DOPING GRADIENT AT A DEEP GAUSSIAN JUNCTION
Comments keyed to the lines of the derivation

The result. A donor profile N(x) = Ns exp(−x²/(4Dt)) lies in a uniform acceptor background NB, with Ns > NB. At the metallurgical junction xj the net doping has a gradient of magnitude

a = NB xj/(2Dt) = 2 NB ln(Ns/NB)/xj.

At given xj and NB, the gradient therefore depends on the surface concentration Ns through its logarithm.

1. On "a donor profile in a uniform background": the premises

The solid fills the half-space x ≥ 0. Its surface is the fixed plane x = 0, x is counted positive into the solid, and all concentrations depend on x and on the time t alone.

The donor is phosphorus and the solid is p-type silicon. Every phosphorus atom counts as one donor and every background atom as one acceptor. "Doping" means these atomic concentrations, so the densities of electrons and holes do not enter.

Each species moves down its own concentration gradient. The phosphorus flux is J = −D ∂N/∂x, where D may change with time but depends neither on x nor on N.

During the drive-in no dopant crosses the surface. At the start of the drive-in the whole phosphorus dose Q, in atoms per area, sits in a layer of vanishing thickness at x = 0.

The background starts uniform. A uniform concentration has no gradient, hence no flux, and a surface that passes no dopant does not disturb it. NB is therefore the same number before and after the drive-in.

2. On "Dt": one symbol for the whole thermal history

Conservation of atoms gives ∂N/∂t = −∂J/∂x. With the flux above and D independent of x and N, this becomes

∂N/∂t = D(t) ∂²N/∂x².

Define θ = ∫ D dt, taken from the start of the drive-in. Then dθ = D dt, and for D > 0 the equation turns into

∂N/∂θ = ∂²N/∂x².

The time has dropped out. For a constant D, θ = Dt. For a recipe of several steps, θ is the sum of the products D₁t₁ + D₂t₂ + … . Everything below is written with θ, and Dt in the result stands for this same quantity.

3. On "Gaussian": where the profile comes from

Take the cosine transform of the profile,

C(k, θ) = ∫ N(x, θ) cos(kx) dx, x from 0 to ∞.

Its rate of change follows from the diffusion equation and two integrations by parts:

∂C/∂θ = ∫ (∂²N/∂x²) cos(kx) dx
= [(∂N/∂x) cos(kx)] + k ∫ (∂N/∂x) sin(kx) dx
= [(∂N/∂x) cos(kx)] + k [N sin(kx)] − k² ∫ N cos(kx) dx.

The brackets are differences between x = ∞ and x = 0. Deep in the solid N and ∂N/∂x vanish. At the surface ∂N/∂x = 0, because no dopant crosses it, and sin(kx) = 0. Both brackets are zero, so

∂C/∂θ = −k² C.

At θ = 0 all atoms sit at x = 0, where cos(kx) = 1. The transform then equals the dose, C(k, 0) = Q, for every k. Hence

C(k, θ) = Q exp(−k²θ).

The inverse cosine transform returns the profile:

N(x, θ) = (2Q/π) I(x), with I(x) = ∫ exp(−k²θ) cos(kx) dk, k from 0 to ∞.

To find I(x), differentiate under the integral:

dI/dx = −∫ k exp(−k²θ) sin(kx) dk.

Since k exp(−k²θ) is −1/(2θ) times the k-derivative of exp(−k²θ), an integration by parts gives

dI/dx = −(x/(2θ)) I.

The boundary term vanishes at k = 0 through the sine and at k = ∞ through the exponential. The solution is I(x) = I(0) exp(−x²/(4θ)), and I(0) is the Gaussian integral ½√(π/θ). Therefore

N(x, θ) = Ns exp(−x²/(4θ)), with Ns = Q/√(πθ).

4. On "Ns": the surface concentration belongs to the end of the drive-in

Ns = Q/√(πθ) falls as the drive-in proceeds. The Ns in the gradient formula is the value at the same θ that fixes xj. A surface concentration taken from the predeposition step does not belong there.

The prefactor can be checked by counting atoms. The integral of exp(−x²/(4θ)) from 0 to ∞ is √(πθ), so the profile holds Ns√(πθ) = Q atoms per area, as it must.

In an infinite solid the same dose would spread evenly to both sides of its plane of release. The integral would run over both halves and the peak would be Q/(2√(πθ)). The closed surface thus doubles the peak. An error in this factor would change ln(Ns/NB) by ln 2 and would pass into the gradient through that logarithm.

5. On "net doping": what is differentiated, and its sign

Define the net doping as donors minus acceptors,

M(x) = N(x) − NB.

It is positive on the n-type side, which faces the surface, and negative on the p-type side below. The metallurgical junction is the plane where M = 0, that is, where N(xj) = NB.

Because NB does not depend on x, dM/dx = dN/dx. The slope is negative, and a denotes its magnitude:

a = −dM/dx at x = xj.

Two related curves need care. The magnitude |M| has a corner at the junction: its slope is −a just above xj and +a just below. The total doping N + NB has the slope −a there as well, but its value is 2NB and not zero. The gradient a belongs to the signed difference M, which passes smoothly through zero.

6. On "the junction": there is one, and it needs Ns > NB

For x > 0 the Gaussian falls steadily, from Ns at the surface towards zero. If Ns > NB, it passes the level NB once. Setting N(xj) = NB and taking the natural logarithm gives

xj²/(4θ) = ln(Ns/NB).

Write L = ln(Ns/NB) for this number. Then

xj = 2√(θL).

For Ns < NB the phosphorus nowhere reaches the background and no junction exists. For Ns = NB the crossing lies at the surface itself, where L = 0 and the slope of the Gaussian is zero.

7. On "NB xj/(2Dt)": why the background stands in front

The derivative of the Gaussian is the Gaussian times a simple factor:

dN/dx = −(x/(2θ)) N(x).

At x = xj the factor N(x) equals NB, by the definition of the junction. This gives the first form of the result,

a = NB xj/(2θ).

The surface concentration has not lost its influence. It is contained in xj, since xj = 2√(θL).

8. On the second equals sign: removing Dt

The junction condition gives 4θL = xj², hence 2θ = xj²/(2L). Inserted into the first form,

a = NB xj · 2L/xj² = 2 NB L/xj.

This is the second form, a = 2 NB ln(Ns/NB)/xj. Removing xj instead of θ gives a third form,

a = NB √(L/θ).

The three forms agree for every Gaussian junction under the premises of comment 1. They differ in the pair of quantities that is taken as known besides NB: xj and θ, xj and Ns, or θ and Ns. Each has the dimension of a concentration divided by a length.

9. On the factor 2: the end slope of a parabola

On a logarithmic scale the Gaussian is a parabola, ln N = ln Ns − L(x/xj)². Between the surface and the junction ln N falls by L over the distance xj, so its mean slope has the magnitude L/xj.

The parabola starts flat, and its slope grows in proportion to x. At the end of the interval the slope is therefore twice the mean, 2L/xj. Multiplied by N = NB, this is the gradient a.

An exponential profile through the same two points, N = Ns exp(−Lx/xj), has the constant logarithmic slope L/xj. Its gradient at the junction is NB L/xj, half the Gaussian value. Joining the surface and junction points by a straight line on a logarithmic plot thus underestimates the gradient of a Gaussian layer by a factor of two.

10. On "depends through its logarithm": what is held fixed

The statement compares layers with the same xj and the same NB. If Ns is multiplied by a factor r, with Ns and rNs both above NB, the gradient changes by

Δa = 2 NB ln(r)/xj.

This step does not depend on the starting value of Ns. The relative change does depend on it. For small changes at fixed xj and NB,

da/a = (1/L) dNs/Ns.

A large L makes the gradient insensitive to Ns. As L approaches zero, the relative sensitivity grows without bound, although the dependence is still logarithmic.

Holding the depth fixed while Ns changes requires a new recipe. The thermal budget must be

θ = xj²/(4L),

and the dose must be

Q = Ns√(πθ) = ½√π · Ns xj/√L.

A higher surface concentration at the same depth thus calls for a smaller θ. The relative change of the dose is dQ/Q = (1 − 1/(2L)) dNs/Ns, so for L > 1/2 the dose must rise.

11. On "at given depth": two other comparisons

First, keep θ and NB fixed and raise the dose. Ns rises in proportion to Q, and the third form, a = NB√(L/θ), gives

da/a = (1/(2L)) dNs/Ns.

The sensitivity is half that at fixed depth. The reason is that the junction also moves down, with dxj/xj = (1/(2L)) dNs/Ns, and the factor 1/xj in the second form takes back half of the gain.

Second, keep Q and NB fixed and continue the drive-in. Now Ns = Q/√(πθ), so dL = −dθ/(2θ). From xj = 2√(θL) and a = NB√(L/θ),

dxj/xj = (1/2 − 1/(4L)) dθ/θ,
da/a = −(1/2 + 1/(4L)) dθ/θ.

The gradient falls throughout. The junction moves down while L > 1/2, is deepest at L = 1/2, and then returns towards the surface. At the turning point Ns = NB√e, which gives

θ = Q²/(πe NB²).

The junction reaches the surface when Ns has fallen to NB, at a θ larger by the factor e.

Dividing the two relations gives the change of gradient with depth along such a drive-in:

da/a = −[(2L + 1)/(2L − 1)] dxj/xj.

While L > 1/2 the bracket is larger than 1. The gradient then falls faster than in inverse proportion to the depth. The simple proportion a ∝ 1/xj holds when Ns and NB are kept fixed, and this requires a dose that grows in proportion to xj.

12. On "NB": the background enters twice

In a = 2 NB ln(Ns/NB)/xj the background stands in front and also inside the logarithm. At fixed xj and Ns,

da/a = (1 − 1/L) dNB/NB.

For L > 1 a higher background steepens the junction. For L < 1 it makes the junction softer. The largest gradient at fixed xj and Ns occurs at L = 1, that is, at NB = Ns/e, and equals 2Ns/(e xj).

A different maximum appears when a finished profile, with fixed Ns and θ, is imagined in different backgrounds. Then xj moves with NB, and the third form gives

da/a = (1 − 1/(2L)) dNB/NB.

The maximum now lies at L = 1/2, where xj = √(2θ). This is the inflection point of the Gaussian, its steepest place. The two answers differ because the first comparison adjusts θ to hold the depth, while the second leaves the profile alone.

All small independent changes can be collected in one line. Since ln a = ln 2 + ln NB + ln L − ln xj and dL = dNs/Ns − dNB/NB,

da/a = (1 − 1/L) dNB/NB + (1/L) dNs/Ns − dxj/xj.

This line carries tolerances of the three design quantities into a tolerance of the gradient.

13. On "gradient at the junction": a tangent, not a chord

Let s = (x − xj)/xj be the distance from the junction in units of its depth, positive on the p-type side. Because x²/(4θ) = L(1 + s)², the net doping is

M = NB [exp(−2Ls − Ls²) − 1].

Expanded about s = 0,

M = NB [−2Ls + (2L² − L)s² + …].

The first term is the tangent −a(x − xj). Divided by this tangent, the net doping is

M/(−a(x − xj)) = 1 − (L − 1/2)s + … .

For L > 1/2, and sufficiently close to the junction, the net doping is larger in magnitude than the tangent on the n-type side and smaller on the p-type side. A slope computed from the junction and one neighbouring point therefore has an error of first order in s.

Two points at equal distances u above and below the junction do better. In

[M(xj − u) − M(xj + u)]/(2u)

the terms in s² cancel, and the remaining error is of second order in u/xj. This difference quotient uses the profile itself and not the gradient formula, so it can test the formula.

14. Numerical illustration: a phosphorus well 4 µm deep

The junction lies at xj = 4 µm in p-type silicon with NB = 2 × 10¹⁵ cm⁻³. The surface concentration after the drive-in is assumed to be Ns = 10¹⁷ cm⁻³. The results below are those of this model well.

The logarithm is

L = ln(Ns/NB) = 3.91.

The second form of the result gives

a = 2 NB L/xj = 3.91 × 10¹⁹ cm⁻⁴.

The recipe that places the junction at this depth has

Dt = xj²/(4L) = 1.02 µm²,
Q = Ns√(πDt) = 1.79 × 10¹³ cm⁻².

With this Dt the first form, NB xj/(2Dt), gives 3.91 × 10¹⁹ cm⁻⁴, the same gradient.

The difference quotient of comment 13, taken between points 0.1 µm above and below the junction, gives 3.93 × 10¹⁹ cm⁻⁴. It agrees with the tangent to within one percent. The net doping at these points is 4.26 × 10¹⁴ cm⁻³ on the n-type side and −3.59 × 10¹⁴ cm⁻³ on the p-type side. The n-type value is the larger in magnitude, as the expansion requires for L > 1/2.

Now let the surface concentration be doubled at the same depth and background. The gradient becomes 4.61 × 10¹⁹ cm⁻⁴, a rise of 17.7 percent. To hold the junction in place, Dt must fall to 0.869 µm² and the dose must rise by the factor 1.84. Doubling Ns thus adds the fixed step 2 NB ln 2/xj = 6.93 × 10¹⁸ cm⁻⁴ to the gradient.

Straight lines appear when the gradient a is plotted against Ns on a logarithmic axis, and the line for the shallowest junction is the steepest. The three lines belong to the depth of this well, half that depth and twice that depth, with NB held at 2 × 10¹⁵ cm⁻³. Along each line Dt is adjusted to keep xj fixed.

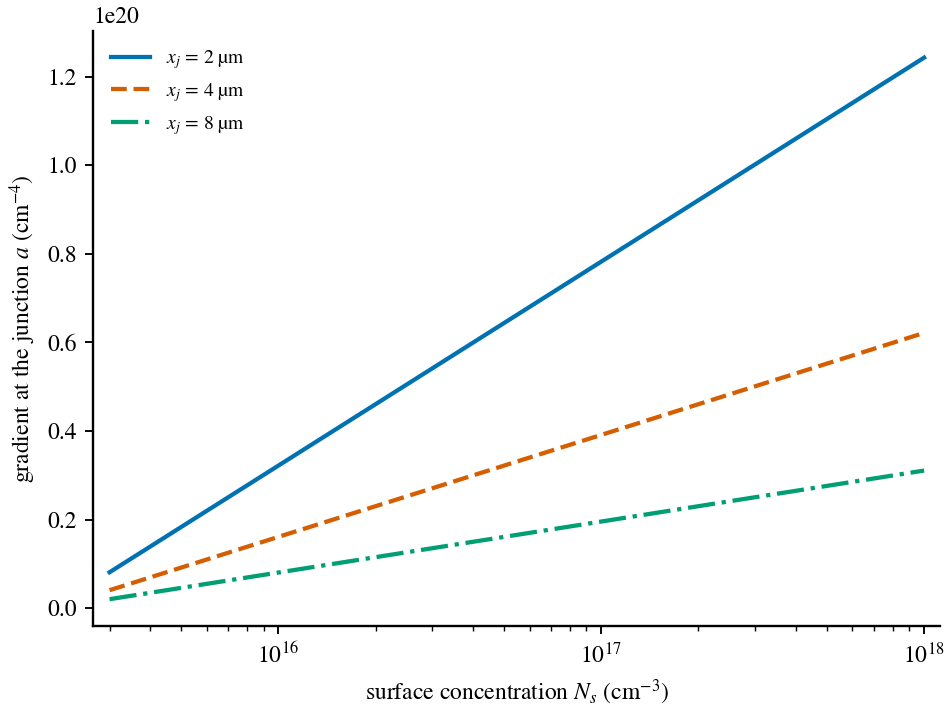

